\paragraph{Conventions.}
Independent electrons with $E=\hbar^2k^2/2m$ move in a central potential $V$ that vanishes for $r>a$ and has finite $\int r|V|\,dr$. In one angular-momentum channel put $D_l=\det(1-G_0^RV)$, where $G_0^R=(E+i\eta-H_0)^{-1}$, $H_0$ is the kinetic energy and $\eta\to0^+$. With $G^R$ the resolvent of $H_0+V$, $d\ln D_l/dE=\mathrm{Tr}(G^R-G_0^R)$, so $V$ adds $N_l=-\pi^{-1}\,\mathrm{Im}\ln D_l$ states below $E$. In infinite space $D_l$ is the Jost function $F_l=|F_l|e^{-i\delta_l}$ (Jost--Pais theorem). With $S_l=e^{2i\delta_l}$, the density of states per spin changes for $E>0$ by
\begin{equation}
\Delta\rho=\frac{1}{2\pi i}\frac{d}{dE}\ln\det S=\frac1\pi\sum_l(2l+1)\frac{d\delta_l}{dE}.
\end{equation}
Take $\delta_l(\infty)=0$ and $F_l(0)\neq0$. Levinson's theorem, $\delta_l(0)=\pi n_l$, then accounts for the $n_l$ bound states, and both spins together gain $Z=(2/\pi)\sum_l(2l+1)\delta_l(k_F)$ electrons below the Fermi energy $E_F$.

\paragraph{Where infinite space enters.}
It enters at $D_l=F_l$. Centre $V$ in a hard-walled sphere of radius $L>a$ and define $\tan\theta_l=-j_l(kL)/y_l(kL)$ through the spherical Bessel functions, so that $\theta_l\simeq kL-l\pi/2$ for $kL\gg l^2$. By the Gelfand--Yaglom theorem, $D_l$ is the ratio at the wall of the regular solutions with and without $V$, normalised alike at the origin:
\begin{equation}
D_l=|F_l|\frac{\sin(\theta_l+\delta_l)}{\sin\theta_l}
=F_l\,\frac{1-S_le^{2i\theta_l}}{1-e^{2i\theta_l}}.
\end{equation}
For $\eta\ll E$, $|e^{2i\theta_l}|\simeq e^{-2\eta L/\hbar v}$ with $v=\hbar k/m$. Sending $L\to\infty$ before $\eta\to0$ therefore removes the last fraction.

\paragraph{What the wall adds.}
Keep $L$ finite and expand the logarithms:
\begin{equation}
N_l=\frac{\delta_l}{\pi}+\frac1\pi\,\mathrm{Im}\sum_{n\ge1}\frac{S_l^n-1}{n}\,e^{2in\theta_l}.
\end{equation}
Term $n$ carries the phase of $n$ round trips to the wall. At temperature $T$ and fixed chemical potential $E_F$, average $N_l$ with the negative derivative of the Fermi function. Assume $l^2\ll k_FL\ll(E_F/k_BT)^2$ in the channels kept, and $\delta_l$ constant across the thermal window. Then $\theta_l$ is linear in $E$, and the average is a Fourier transform that multiplies term $n$ by $w(nX)$, where
\begin{equation}
w(x)=\frac{x}{\sinh x},\qquad X=\frac{2\pi k_BTL}{\hbar v_F}.
\end{equation}

\paragraph{The first correction is backscattering.}
For $n=1$ the factor $e^{-il\pi}$ builds the backscattering amplitude $f_\pi$ at $k_F$, since $\sum_l(2l+1)(-1)^l(S_l-1)=2ik_Ff_\pi$. The electron number, with both spins, changes by
\begin{equation}
\Delta N=Z+\frac4\pi\,w(X)\,\mathrm{Re}\!\left[k_Ff_\pi e^{2ik_FL}\right]+\mathcal R .
\end{equation}
For $V\le0$ each $\delta_l\ge0$, and $|S_l^n-1|\le2n\delta_l$ bounds the remaining round trips:
\begin{equation}
|\mathcal R|\le2Z\sum_{n\ge2}w(nX).
\end{equation}

\paragraph{Size for a screened proton.}
Model aluminium as jellium with an assumed $r_s=2$, where $k_F=(9\pi/4)^{1/3}/(r_sa_0)$ and $a_0$ is the Bohr radius. Assume the proton is screened by a thin shell of charge $-e$ at $r=a$. In atomic units $V=1/a-1/r$ inside the shell, and the regular radial function is
\begin{equation}
r^le^{-\kappa r}M(l+1-1/\kappa,\,2l+2,\,2\kappa r),\qquad \kappa^2=2/a-k_F^2,
\end{equation}
with $M$ Kummer's function. Match it at $a$ to $j_l(k_Fr)\cos\delta_l-y_l(k_Fr)\sin\delta_l$, keep $l\le5$, and impose neutrality, $Z=1$. This gives $a=1.77\,a_0$, $\delta_0=1.25$, $\delta_1=0.098$, $\delta_2=0.0046$ and $k_F|f_\pi|=0.875$.

Hold this $V$ fixed. At 300 K, $X=1$ corresponds to $L=8.51$ nm. Near $L=50$ nm the model's first correction oscillates in $L$ with period $\pi/k_F=0.173$ nm and amplitude 0.037 electron, or 3.7\% of the screening charge, while the bound on $|\mathcal R|$ is 0.00037. At $L=100$ nm the amplitude has fallen to 0.00021 electron.

The amplitude of the first correction, $(4/\pi)\,w(X)\,k_F|f_\pi|$, is compared in the figure with the bound on all later round trips, as functions of $L$ at 300 K for the same $V$ and $r_s=2$. Where $X$ is near 1, both are of the order of the screening charge $Z$, and the bound does not justify keeping one round trip alone. For $X\gg1$ the amplitude falls as $Xe^{-X}$ and the bound as $Xe^{-2X}$, so backscattering governs the approach to the infinite-space result $\Delta N=Z$.

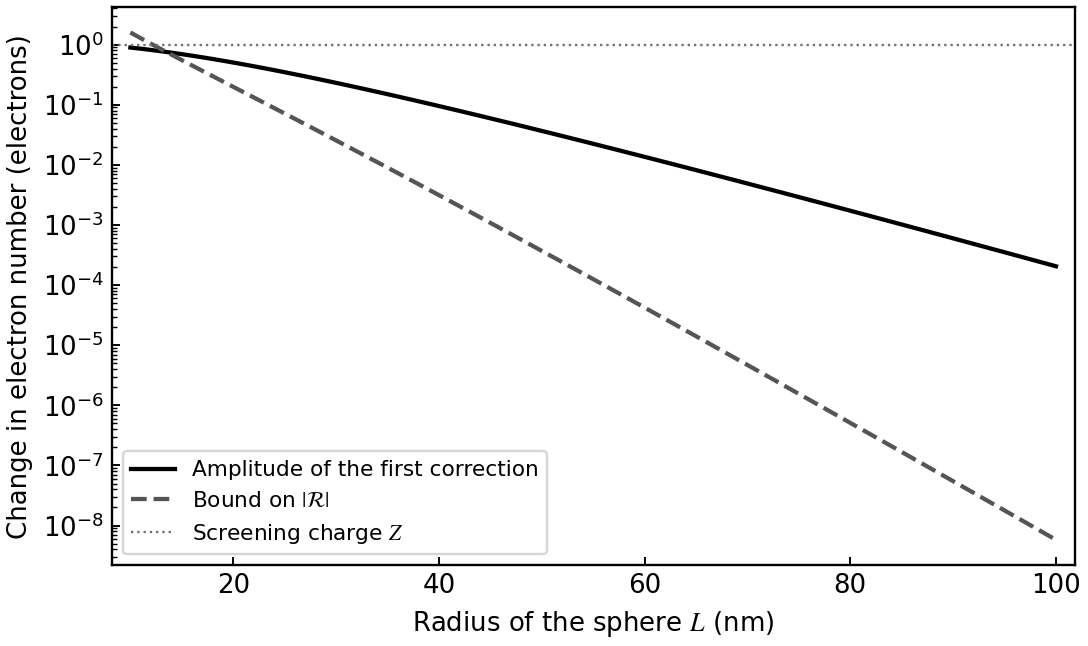

